\section*{Premises and conventions}

The energy levels of an electron in a plane under a perpendicular magnetic field, and the number of states in each level, follow from two commutators. One belongs to the kinetic momentum and the other to the centre of the cyclotron orbit. The derivation rests on four premises, which set its range of validity.

\begin{enumerate}
\item The electron moves in the unbounded $xy$ plane. Its motion along $z$ is frozen in a single subband, whose edge is the zero of energy.
\item The band is parabolic and isotropic, with effective mass $m$. There is no potential from disorder, boundaries or other electrons.
\item The magnetic field $\mathbf{B}=B\hat{\mathbf{z}}$ is static and uniform, with $B>0$. The axes are right-handed, the units are SI, and the electron charge is $-e$ with $e>0$.
\item Spin does not enter the Hamiltonian. States are counted for one spin orientation unless both are mentioned.
\end{enumerate}

The field is described by a smooth, real vector potential $\mathbf{A}(x,y)$ with $\partial_xA_y-\partial_yA_x=B$. The canonical momentum is $\mathbf{p}=-i\hbar\nabla$. Minimal coupling for the charge $-e$ defines the kinetic momentum $\boldsymbol{\pi}$ and the Hamiltonian:
\begin{equation}
\boldsymbol{\pi}=\mathbf{p}+e\mathbf{A},\qquad
H=\frac{\pi_x^2+\pi_y^2}{2m}.
\label{eq:H}
\end{equation}
The cyclotron frequency and the magnetic length are defined as
\begin{equation}
\omega_c=\frac{eB}{m},\qquad \ell=\sqrt{\frac{\hbar}{eB}}.
\label{eq:scales}
\end{equation}
The commutator of two operators is $[P,Q]=PQ-QP$. It changes sign when its entries are exchanged, and it obeys the product rule $[P,QR]=[P,Q]R+Q[P,R]$.

\section*{Step 1: The kinetic-momentum algebra}

For a function $g(x,y)$ and a wave function $\psi$, differentiating the product gives
\begin{equation}
[p_x,g]\psi=-i\hbar\,\partial_x(g\psi)+i\hbar g\,\partial_x\psi=-i\hbar(\partial_xg)\psi ,
\label{eq:pg}
\end{equation}
and likewise for $p_y$. Since $\mathbf{A}$ depends on position alone, it commutes with $x$ and $y$. Taking $g=x$ and $g=y$ therefore yields
\begin{equation}
[x,\pi_x]=[y,\pi_y]=i\hbar,\qquad [x,\pi_y]=[y,\pi_x]=0 .
\label{eq:xpi}
\end{equation}
In the commutator of $\pi_x$ with $\pi_y$, the terms $[p_x,p_y]$ and $[A_x,A_y]$ vanish. The two cross terms follow from Eq.~\eqref{eq:pg}:
\begin{equation}
\begin{aligned}
[\pi_x,\pi_y]&=e[p_x,A_y]+e[A_x,p_y]\\
&=-i\hbar e\,(\partial_xA_y-\partial_yA_x)=-i\hbar eB .
\end{aligned}
\label{eq:pipi}
\end{equation}

This result contains the field but not the choice of vector potential, called the gauge. Two potentials with the same field on the plane differ by the gradient of a function $\chi$, and Eq.~\eqref{eq:pg} gives
\begin{equation}
(\mathbf{p}+e\mathbf{A}+e\nabla\chi)\,e^{-ie\chi/\hbar}\psi
=e^{-ie\chi/\hbar}\,(\mathbf{p}+e\mathbf{A})\psi .
\label{eq:gauge}
\end{equation}
A change of gauge thus multiplies every wave function by the same position-dependent phase. It leaves energies and probability densities unchanged.

\section*{Step 2: The energy ladder}

Because the commutator \eqref{eq:pipi} is a constant, the two components can be combined into a lowering operator and its adjoint:
\begin{equation}
a=\frac{\ell}{\sqrt2\,\hbar}(\pi_x-i\pi_y),\qquad
a^\dagger=\frac{\ell}{\sqrt2\,\hbar}(\pi_x+i\pi_y).
\label{eq:a}
\end{equation}
Multiplying them in both orders, and using $i[\pi_x,\pi_y]=\hbar eB=\hbar^2/\ell^2$, gives
\begin{equation}
\begin{aligned}
a^\dagger a&=\frac{\ell^2}{2\hbar^2}\left(\pi_x^2+\pi_y^2-i[\pi_x,\pi_y]\right)=\frac{H}{\hbar\omega_c}-\frac12,\\
aa^\dagger&=\frac{\ell^2}{2\hbar^2}\left(\pi_x^2+\pi_y^2+i[\pi_x,\pi_y]\right)=\frac{H}{\hbar\omega_c}+\frac12,
\end{aligned}
\label{eq:products}
\end{equation}
where $\hbar^2/(m\ell^2)=\hbar\omega_c$ by Eq.~\eqref{eq:scales}. Subtracting the two lines, and solving the first for $H$, gives
\begin{equation}
[a,a^\dagger]=1,\qquad H=\hbar\omega_c\left(a^\dagger a+\tfrac12\right).
\label{eq:osc}
\end{equation}

Let $\psi$ be a normalised eigenstate of $a^\dagger a$ with eigenvalue $\lambda$. The product rule gives $[a^\dagger a,a]=-a$ and $[a^\dagger a,a^\dagger]=a^\dagger$. Hence $a\psi$, unless it is zero, is an eigenstate with eigenvalue $\lambda-1$, and $a^\dagger\psi$ is one with eigenvalue $\lambda+1$. Their squared norms are
\begin{equation}
\|a\psi\|^2=\lambda,\qquad \|a^\dagger\psi\|^2=\lambda+1 .
\label{eq:norms}
\end{equation}
A squared norm cannot be negative, so no eigenvalue is negative. If $\lambda$ were not an integer, repeated lowering would never give the zero vector and would reach a negative eigenvalue. Therefore $\lambda$ is a non-negative integer $n$, and the allowed energies are the Landau levels
\begin{equation}
E_n=\hbar\omega_c\left(n+\tfrac12\right),\qquad n=0,1,2,\dots
\label{eq:En}
\end{equation}
It remains to show that each of these levels occurs and to count its states.

\section*{Step 3: The guiding-centre algebra}

The Heisenberg equation $\dot P=(i/\hbar)[H,P]$, evaluated with Eqs.~\eqref{eq:xpi} and \eqref{eq:pipi}, gives
\begin{equation}
\dot x=\frac{\pi_x}{m},\quad \dot y=\frac{\pi_y}{m},\quad
\dot\pi_x=-\omega_c\pi_y,\quad \dot\pi_y=\omega_c\pi_x .
\label{eq:motion}
\end{equation}
The kinetic momentum is thus mass times velocity, and it rotates at the angular frequency $\omega_c$, anticlockwise as seen from positive $z$. The last two equations can be written as $\dot\pi_x=-eB\dot y$ and $\dot\pi_y=eB\dot x$. They identify two constants of the motion:
\begin{equation}
X=x-\frac{\pi_y}{eB},\qquad Y=y+\frac{\pi_x}{eB}.
\label{eq:XY}
\end{equation}
The displacement $(x-X,\,y-Y)=(\pi_y,-\pi_x)/(eB)$ rotates with the momentum, so $(X,Y)$ is the centre of the orbit, called the guiding centre. The squared orbit radius is
\begin{equation}
(x-X)^2+(y-Y)^2=\frac{2mH}{(eB)^2}=\ell^2\,(2a^\dagger a+1),
\label{eq:radius}
\end{equation}
so the radius in level $n$ is $r_n=\ell\sqrt{2n+1}$.

The guiding centre commutes with each component of the kinetic momentum. In two of the four commutators the contributions cancel:
\begin{equation}
\begin{aligned}
[X,\pi_x]&=[x,\pi_x]-\frac{[\pi_y,\pi_x]}{eB}=i\hbar-i\hbar=0,\\
[Y,\pi_y]&=[y,\pi_y]+\frac{[\pi_x,\pi_y]}{eB}=i\hbar-i\hbar=0 .
\end{aligned}
\label{eq:Xpi}
\end{equation}
In the other two, $[X,\pi_y]$ and $[Y,\pi_x]$, each term vanishes separately. It follows that $X$ and $Y$ commute with $a$, $a^\dagger$ and $H$.

To find the commutator of $X$ with $Y$, insert the definition of $Y$ and use $[X,\pi_x]=0$:
\begin{equation}
[X,Y]=[X,y]=-\frac{[\pi_y,y]}{eB}=\frac{i\hbar}{eB}=i\ell^2 .
\label{eq:XYcomm}
\end{equation}
The Robertson uncertainty relation then bounds the standard deviations in any state by $\Delta X\,\Delta Y\ge\ell^2/2$. The two coordinates of the orbit centre cannot both be sharp.

\section*{Step 4: The ladder within a level}

Equation~\eqref{eq:XYcomm} is again a constant commutator, so it defines a second pair of ladder operators:
\begin{equation}
b=\frac{X+iY}{\sqrt2\,\ell},\qquad b^\dagger=\frac{X-iY}{\sqrt2\,\ell}.
\label{eq:b}
\end{equation}
Their products are $b^\dagger b=(X^2+Y^2-\ell^2)/(2\ell^2)$ and $bb^\dagger=(X^2+Y^2+\ell^2)/(2\ell^2)$. Consequently
\begin{equation}
[b,b^\dagger]=1,\qquad X^2+Y^2=\ell^2\,(2b^\dagger b+1).
\label{eq:bb}
\end{equation}
The argument of Step 2 applies unchanged, and the eigenvalues of $b^\dagger b$ are non-negative integers $k$. Since $b^\dagger$ commutes with $H$, it raises $k$ at fixed energy.

Suppose that a normalised state $\psi_{00}$ satisfies $a\psi_{00}=b\psi_{00}=0$. By Eq.~\eqref{eq:norms} and its counterpart for $b$, the states
\begin{equation}
\psi_{nk}=\frac{(a^\dagger)^n(b^\dagger)^k}{\sqrt{n!\,k!}}\,\psi_{00},\qquad n,k=0,1,2,\dots
\label{eq:states}
\end{equation}
are normalised. They are mutually orthogonal, because any two differ in an eigenvalue of the Hermitian operator $a^\dagger a$ or $b^\dagger b$. Their energy $E_n$ does not depend on $k$.

In the state $\psi_{nk}$, Eq.~\eqref{eq:bb} places the guiding centre on a circle that encloses the area $\pi\ell^2(2k+1)$. Each further state of a level therefore adds a ring of area $2\pi\ell^2$. For this to be the full count, the states \eqref{eq:states} must exist and form a complete set.

\section*{Step 5: Existence and completeness}

By Eq.~\eqref{eq:gauge} any gauge may be used, so choose $\mathbf{A}=\tfrac{B}{2}(-y,x)$. Introduce the dimensionless complex coordinate $w=(x+iy)/\ell$ and its conjugate $\bar w$. The derivatives $\partial_w=\tfrac{\ell}{2}(\partial_x-i\partial_y)$ and $\partial_{\bar w}=\tfrac{\ell}{2}(\partial_x+i\partial_y)$ treat $w$ and $\bar w$ as independent variables. In this gauge
\begin{equation}
\pi_x-i\pi_y=-\frac{i\hbar}{\ell}\left(2\partial_w+\frac{\bar w}{2}\right),\qquad
\pi_x+i\pi_y=-\frac{i\hbar}{\ell}\left(2\partial_{\bar w}-\frac{w}{2}\right).
\label{eq:picomplex}
\end{equation}
Equations~\eqref{eq:a}, \eqref{eq:XY} and \eqref{eq:b} give $b=w/\sqrt2+ia^\dagger$ and $b^\dagger=\bar w/\sqrt2-ia$, so the four ladder operators are
\begin{equation}
\begin{aligned}
a&=-i\sqrt2\left(\partial_w+\frac{\bar w}{4}\right),&
a^\dagger&=-i\sqrt2\left(\partial_{\bar w}-\frac{w}{4}\right),\\
b&=\sqrt2\left(\partial_{\bar w}+\frac{w}{4}\right),&
b^\dagger&=\sqrt2\left(-\partial_w+\frac{\bar w}{4}\right).
\end{aligned}
\label{eq:diffops}
\end{equation}

Write a wave function as $\psi=f\,e^{-w\bar w/4}$. The conditions $a\psi=0$ and $b\psi=0$ become $\partial_wf=0$ and $\partial_{\bar w}f=0$, so $f$ is a constant. The starting state therefore exists and is unique up to a phase:
\begin{equation}
\psi_{00}=\frac{1}{\sqrt{2\pi\ell^2}}\exp\left(-\frac{x^2+y^2}{4\ell^2}\right).
\label{eq:vacuum}
\end{equation}
On the factor $f$, the operator $b^\dagger$ acts as $\sqrt2(-\partial_w+\bar w/2)$, which multiplies a function of $\bar w$ alone by $\bar w/\sqrt2$. The operator $a^\dagger$ acts on $f$ as $-i\sqrt2(\partial_{\bar w}-w/2)$. Equation~\eqref{eq:states} then becomes
\begin{equation}
\psi_{nk}=\frac{(-i\sqrt2)^n\,e^{-w\bar w/4}}{\sqrt{2\pi\ell^2\,2^k\,n!\,k!}}
\left(\partial_{\bar w}-\frac{w}{2}\right)^{n}\bar w^{\,k}.
\label{eq:psink}
\end{equation}

The polynomial in Eq.~\eqref{eq:psink} has a single term of highest degree, proportional to $w^n\bar w^k$. By induction on the degree, these polynomials span all polynomials in $x$ and $y$. The $\psi_{nk}$ therefore span all products of a Hermite function of $x$ and a Hermite function of $y$ that carry the Gaussian of Eq.~\eqref{eq:vacuum}. Those products are a complete basis of the square-integrable functions on the plane. Hence Eq.~\eqref{eq:En} is the whole spectrum, and $k$ labels a basis of each level.

\section*{Step 6: The area per state}

With one electron in every state of level $n$, the number of electrons per unit area is
\begin{equation}
\rho_n(x,y)=\sum_{k=0}^{\infty}|\psi_{nk}(x,y)|^2 .
\label{eq:rho}
\end{equation}
To find its gradient, solve the second line of Eq.~\eqref{eq:diffops} for the derivatives: $\partial_{\bar w}\psi=(b/\sqrt2-w/4)\psi$ and $\partial_w\psi=(\bar w/4-b^\dagger/\sqrt2)\psi$. Since $\partial_{\bar w}\psi^*=(\partial_w\psi)^*$, the terms in $w/4$ cancel in the derivative of $\psi^*\psi$. With $b\psi_{nk}=\sqrt{k}\,\psi_{n,k-1}$ and $b^\dagger\psi_{nk}=\sqrt{k+1}\,\psi_{n,k+1}$, what remains is
\begin{equation}
\partial_{\bar w}|\psi_{nk}|^2=\frac{1}{\sqrt2}\left(\sqrt{k}\,\psi_{nk}^*\psi_{n,k-1}-\sqrt{k+1}\,\psi_{n,k+1}^*\psi_{nk}\right),
\label{eq:telescope}
\end{equation}
where the first term is absent for $k=0$.

In a sum from $k=0$ to $K$, successive terms cancel and leave $-\sqrt{(K+1)/2}\,\psi_{n,K+1}^*\psi_{nK}$. The factorials in Eq.~\eqref{eq:psink} drive this remainder to zero as $K\to\infty$, uniformly in any bounded region. Thus $\partial_{\bar w}\rho_n=0$. Because $\rho_n$ is real, both $\partial_x\rho_n$ and $\partial_y\rho_n$ vanish, and the density is uniform.

Its value can now be read at the origin. There every term of Eq.~\eqref{eq:psink} with a factor $w$ vanishes, and $\partial_{\bar w}^{\,n}\bar w^k$ equals $n!$ for $k=n$ and zero otherwise. The single surviving state has $|\psi_{nn}(0,0)|^2=1/(2\pi\ell^2)$. Every level therefore has the same number of states per unit area and spin orientation,
\begin{equation}
n_B=\rho_n=\frac{1}{2\pi\ell^2}=\frac{eB}{h},
\label{eq:nB}
\end{equation}
with $h=2\pi\hbar$. Each state takes the area $2\pi\ell^2$, in agreement with the rings of Step 4. The magnetic flux through that area is $2\pi\ell^2B=h/e$, one flux quantum.

\section*{Step 7: Filling the levels}

At zero field, plane waves with wave number below $\kappa$ supply $\pi\kappa^2/(2\pi)^2$ states per unit area. With $E=\hbar^2\kappa^2/(2m)$, this gives the constant density of states $D_0=m/(2\pi\hbar^2)$ per spin orientation. Multiplying by the level spacing gives
\begin{equation}
D_0\,\hbar\omega_c=\frac{eB}{2\pi\hbar}=n_B .
\label{eq:dos}
\end{equation}
Each Landau level holds as many states as an energy interval $\hbar\omega_c$ holds at zero field. The mass cancels in this product, so it sets the spacing of the levels but not their capacity.

For a sheet density $n_s$ of electrons, counting both spin orientations, the filling factor is defined as
\begin{equation}
\nu=\frac{n_s}{n_B}=\frac{h\,n_s}{eB}.
\label{eq:nu}
\end{equation}
By the fourth premise the two orientations have equal energy, so each level takes $2n_B$ electrons per unit area. At zero temperature the Pauli principle fills the levels from the bottom, and a level is completed at each even value of $\nu$.

\section*{Numerical illustration: a model ZnO/MgZnO interface}

Model the electron sheet at a ZnO/MgZnO interface by the four premises, with an assumed effective mass $m=0.3\,m_0$, where $m_0$ is the free-electron mass, and an assumed sheet density $n_s=3 \times 10^{11}\,\mathrm{cm^{-2}}$. The energies and occupations below belong to this model. The applied field is $B=5\,\mathrm{T}$.

Equation~\eqref{eq:scales} gives the level spacing $\hbar\omega_c=1.93\,\mathrm{meV}$, which equals the thermal energy $k_BT$ at $T=22.4\,\mathrm{K}$. The magnetic length is $\ell=11.5\,\mathrm{nm}$, so each state takes the area $2\pi\ell^2=827\,\mathrm{nm^2}$. By Eq.~\eqref{eq:nB}, each level offers $n_B=1.21 \times 10^{11}\,\mathrm{cm^{-2}}$ states per spin orientation.

The filling factor is $\nu=2.48$, which lies between 2 and 4. At zero temperature the level $n=0$ is therefore full, the level $n=1$ is filled to the fraction $(\nu-2)/2$, and the higher levels are empty. Equations~\eqref{eq:En} and \eqref{eq:radius} give the energies and orbit radii:

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $E_n$ (meV) & $r_n$ (nm) & occupied fraction\\
\hline
0 & $0.965$ & $11.5$ & 1\\
1 & $2.89$ & $19.9$ & $0.241$\\
2 & $4.82$ & $25.7$ & 0\\
\hline
\end{tabular}
\end{center}

Raising the field at fixed $n_s$ increases $n_B$ and transfers electrons from $n=1$ to $n=0$. The transfer is complete at $\nu=2$, that is, at $B=hn_s/(2e)=6.20\,\mathrm{T}$. At that field the electrons of the model fill the lowest Landau level, and the first empty level lies $2.39\,\mathrm{meV}$ above it.

The plot below shows the four lowest Landau levels against the field, together with the highest level occupied at zero temperature, for fixed $m=0.3\,m_0$ and $n_s=3 \times 10^{11}\,\mathrm{cm^{-2}}$. Each level rises in proportion to $B$, but so does its capacity, and the highest occupied level drops by one step whenever $\nu$ falls through an even integer. Its energy therefore traces a sawtooth about the zero-field Fermi energy $n_s/(2D_0)=2.39\,\mathrm{meV}$, with the last drop at $\nu=2$.

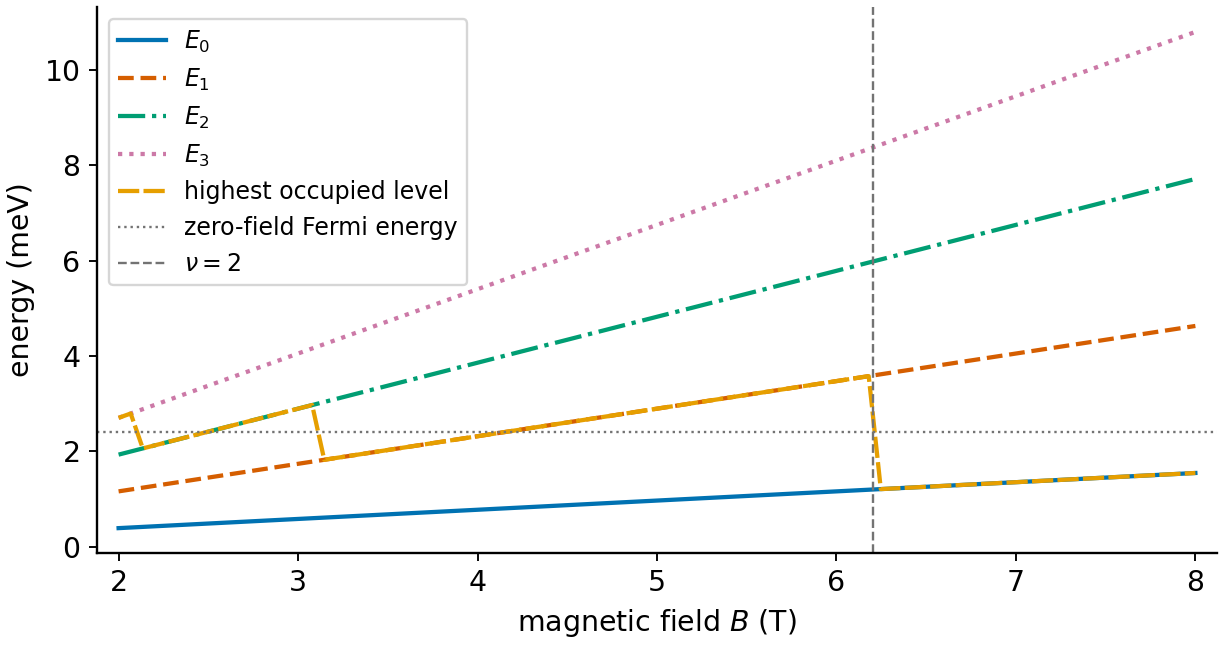

